SURFACE-STATE-MEDIATED OSCILLATORY INTERACTION BETWEEN ADATOMS

Statement

Two identical adatoms a distance R apart scatter the electrons of a partly filled, isotropic, parabolic surface band. For kF R → ∞ their interaction energy is

U(R) = −EF (4 sin²δ/π²) sin(2kF R + 2δ)/(kF R)².

Here EF is the Fermi energy measured from the band bottom, kF = √(2m EF)/ħ is the Fermi wave number, m is the effective mass and δ is the s-wave phase shift at EF. The sign "=" stands for the leading term: (kF R)² U/EF plus (4 sin²δ/π²) sin(2kF R + 2δ) tends to zero.

Premises and conventions

The electrons are independent, two-dimensional and spin-degenerate, at zero temperature. A reservoir holds EF fixed. U is the pair energy minus the energies of two isolated adatoms, so U → 0 as R → ∞, and U < 0 means that the pair is bound relative to infinite separation. Scattering is elastic and stays within the surface band.

Each adatom acts through the potential v|χ⟩⟨χ|. The function χ(r) is real, isotropic, square integrable and zero beyond a radius a, and R > 2a. The strength v is real and independent of energy. With J₀ the Bessel function, define

c(k) = ∫ χ(r) J₀(kr) d²r, and assume c(kF) ≠ 0.

H denotes the Hankel function J₀ + iY₀. For complex energy E, k = √(2mE)/ħ is taken with Im k > 0. Real energies are approached from above, as E + i0.

PROBLEM 1. The wave sent out by a point source

Show that the outgoing Green function of the surface band, defined by (E + ħ²∇²/2m) G(r) = δ²(r), is

G(r) = −(i m/2ħ²) H(kr).

Solution. Away from the origin H(kr) solves (∇² + k²)H = 0. At large r it varies as exp(ikr)/√r, which is outgoing for real k and decays for Im k > 0. This leaves the prefactor to be fixed.

Near the origin H(kr) = (2i/π) ln r + terms whose contribution to the flux vanishes as r → 0. Hence G = (m/πħ²) ln r + such terms. Integrate the defining equation over a small disc. The term in E vanishes with the disc, and the gradient term gives

(ħ²/2m) · 2πr · dG/dr = (ħ²/2m) · 2πr · m/(πħ²r) = 1,

which is the required source strength.

PROBLEM 2. One adatom

Show that outside one adatom the s-wave is J₀(kr) + tG(r), with

t = −(2ħ²/m) sin δ exp(iδ),

where δ is the phase shift of the standing wave.

Solution. Let g(E) = ⟨χ|G₀|χ⟩, where G₀ is the operator with kernel G. Repeated scattering from v|χ⟩⟨χ| forms a geometric series, whose analytic continuation is v/(1 − vg). A solution of the free wave equation has the circular average J₀(kr) times its value at the centre. The overlap of χ with the incoming wave J₀ is therefore c, and the wave emitted by χ is cG(r) outside the adatom. Together,

t = v c²/(1 − vg), so 1/t = (1/v − g)/c².

For real E > 0 the density of plane-wave states per area and spin is m/(2πħ²), so Im g = −π · m/(2πħ²) · c² = −(m/2ħ²)c². Thus Im(1/t) = m/2ħ². The real part can be written as −(m/2ħ²) cot δ with real δ, and then

1/t = −(m/2ħ²)(cot δ − i),

which inverts to the stated t.

To identify δ, insert t and G:

J₀ + tG = J₀ + ½[exp(2iδ) − 1] H(kr).

At large r this becomes exp(iδ) √(2/πkr) cos(kr − π/4 + δ). Without the adatom the cosine has the argument kr − π/4, so δ is the phase shift. Adding π to δ changes neither t nor U.

PROBLEM 3. The number of states moved by the pair

Let ΔN(E) be the change, per spin, in the number of states below E that remains after the changes due to two isolated adatoms are subtracted. Show that

ΔN(E) = −(1/π) Im F(E), F = ln[1 − (tG(R))²].

Solution. Let V be the potential of both adatoms. The trace of the full Green operator minus that of G₀ is

d/dE ln det(1 − G₀V).

The density of states is −1/π times the imaginary part of the trace. Integration gives the number of states −(1/π) Im ln det(1 − G₀V). The constant is zero because the determinant tends to 1 as E → −∞.

V has rank two, so the determinant reduces to that of a 2 × 2 matrix. Its diagonal elements are 1 − vg. Applying the circular-average property once at each adatom gives ⟨χ₁|G₀|χ₂⟩ = c²G(R), so the off-diagonal elements are −vc²G(R). Therefore

det(1 − G₀V) = (1 − vg)² − (vc²G)² = (1 − vg)² [1 − (tG)²].

Each factor 1 − vg is the determinant of one isolated adatom. Subtracting the isolated contributions removes both factors and leaves F.

PROBLEM 4. From the number of states to the energy

Show that

U = −(2/π) Re ∫₀^∞ F(EF + iy) dy.

Solution. An electron taken from the reservoir costs EF, so each occupied state contributes E − EF. With two spins,

U = 2 ∫_{−∞}^{EF} (E − EF) (dΔN/dE) dE = −2 ∫_{−∞}^{EF} ΔN dE = (2/π) Im ∫_{−∞}^{EF} F(E + i0) dE.

The boundary terms of the integration by parts vanish: E − EF is zero at the top, and ΔN is zero below the lowest bound level. Occupied bound levels are included in this integral.

Now move the path. A zero of either determinant in Problem 3 is an eigenvalue of a Hermitian Hamiltonian and so is real. F is therefore analytic for Im E > 0. Its singularities on the real axis are at most logarithmic and can be integrated. At large |E| on the arc from EF + i∞ to −∞, G² decays as exp(−2R Im k), while t² grows at most as exp(4a Im k), apart from powers. Since R > 2a, the arc contributes nothing.

The integral around the closed path is zero, so

∫_{−∞}^{EF} F dE = −i ∫₀^∞ F(EF + iy) dy.

Taking the imaginary part gives the stated formula. Differentiating the real-axis form also gives dU/dEF = (2/π) Im F(EF) at fixed R and fixed potential.

PROBLEM 5. The law at large distance

Derive the interaction law of the opening statement from Problem 4.

Solution. Put x = kF R and y = EF u/x. Then

U = −(2EF/πx) Re ∫₀^∞ F du, kR = x √(1 + iu/x).

For fixed u and x → ∞, kR = x + iu/2 + O(1/x). The large-argument form H(z) = √(2/πz) exp(iz − iπ/4) gives

H² → −i (2/πx) exp(2ix − u).

Since tG = i exp(iδ) sin δ H, it follows that (tG)² = −exp(2iδ) sin²δ H². The logarithm is F = −(tG)² to leading order, so

F → −i (2 sin²δ/πx) exp(i(2x + 2δ)) exp(−u).

The limit may be taken under the integral for the following reason. Write √(1 + is) = p + iq with s = u/x. Then 2pq = s and p² = [1 + √(1 + s²)]/2 ≤ 1 + s/2. Hence

2 Im kR = 2xq = u/p ≥ u/√(1 + u/2x) ≥ u/√(1 + u) for x ≥ 1/2.

The growth of t² removes at most half of this exponent once R ≥ 4a. Because c(kF) ≠ 0, the remaining factors of t² are bounded along the path. An integrable function of u that does not depend on x therefore bounds x|F| at large x.

With ∫₀^∞ exp(−u) du = 1 and Re[−i exp(iθ)] = sin θ,

U = −(2EF/πx)(2 sin²δ/πx) sin(2x + 2δ) = −EF (4 sin²δ/π²) sin(2kF R + 2δ)/(kF R)².

One factor 1/x comes from the wave travelling to the other adatom and back. The second comes from the sharp upper limit of the occupied energies.

PROBLEM 6. Preferred distances

Let x = kF R > 0, θ = 2x + 2δ and sin δ ≠ 0. Show that the minima of the law satisfy

2x + 2δ = arctan x + 2πn, with n an integer,

and that their energies are

Umin = −EF (4 sin²δ/π²)/[x√(1 + x²)].

Solution. The derivative of −sin θ/x² is

2(sin θ − x cos θ)/x³.

It vanishes when tan θ = x. At such a point the second derivative has the sign of cos θ + 2x sin θ. Since cos θ = sin θ/x there, this is the sign of sin θ. Minima therefore have sin θ > 0, which means θ = arctan x + 2πn. Then sin θ = x/√(1 + x²), and substitution gives Umin.

Maxima have θ = arctan x + π + 2πn. Their energies have the same form with a plus sign.

The function 2x − arctan x increases with x, so each n has at most one minimum. As n grows, arctan x tends to π/2, and the distance between successive minima tends to π/kF, half the Fermi wavelength.

PROBLEM 7. A model of Cu adatoms on Cu(111)

Represent a pair of Cu adatoms on a Cu(111) terrace by two identical s-wave scatterers in one surface band. The assumed parameters are EF = 0.4 eV above the band bottom, an effective mass of 0.4 free-electron masses and δ = 1.2 rad at EF. Treat R as continuous. Find the first three preferred distances and their energies, the barrier between the first two minima, and the energies at the same distances without the large-distance expansion.

Solution. The assumed parameters give kF = 2.05 nm⁻¹ and π/kF = 1.53 nm. The following distances and energies belong to this model and are not measured properties of copper. For n = 1, 2 and 3 the equations of Problem 6 give:

n = 1: R = 1.24 nm, U = −20.3 meV
n = 2: R = 2.82 nm, U = −4.15 meV
n = 3: R = 4.37 nm, U = −1.75 meV

Between the first two minima the law has a maximum at R = 2.04 nm with U = 7.84 meV. A pair resting in the second minimum must therefore gain 12.0 meV of pair energy to reach the first.

To evaluate the integral of Problem 4 at finite distance, t is needed at complex energy. Let a → 0 with ∫χ d²r = 1, and adjust v so that δ at EF keeps its value. Then c → 1. The density of states m/(2πħ²) gives

g(E) − g(EF) = (m/2πħ²) ln(E/EF).

With 1/t = 1/v − g and w = E/EF = 1 + iu/x, this yields

tG = i H(x√w)/[cot δ − i + (1/π) ln w],

U = −(2EF/πx) ∫₀^∞ ln|1 − (tG)²| du.

Numerical integration at the three distances found above, with H at n = 3 taken from the first five terms of its large-argument series, gives:

n = 1: U = −20.3 meV
n = 2: U = −4.35 meV
n = 3: U = −1.81 meV

At n = 3 the law and the full integral agree to within one tenth. In this model the surface band thus gives the adatom pair a sequence of preferred distances, separated by energy barriers, with a spacing that approaches half the Fermi wavelength.

The comparison of the large-distance law with the full integral of Problem 4 is plotted here as pair energy against R, with EF = 0.4 eV, an effective mass of 0.4 free-electron masses and δ = 1.2 rad held fixed. The curve is the law, and the points are the full integral at the first three preferred distances. The points lie close to the minima of the curve, which become shallower with distance and are separated by barriers where U is positive.

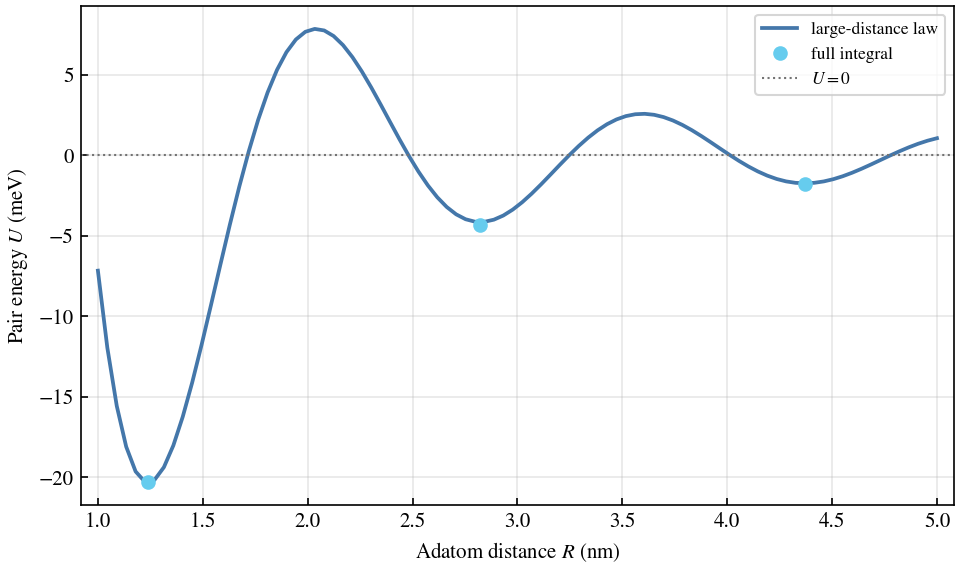

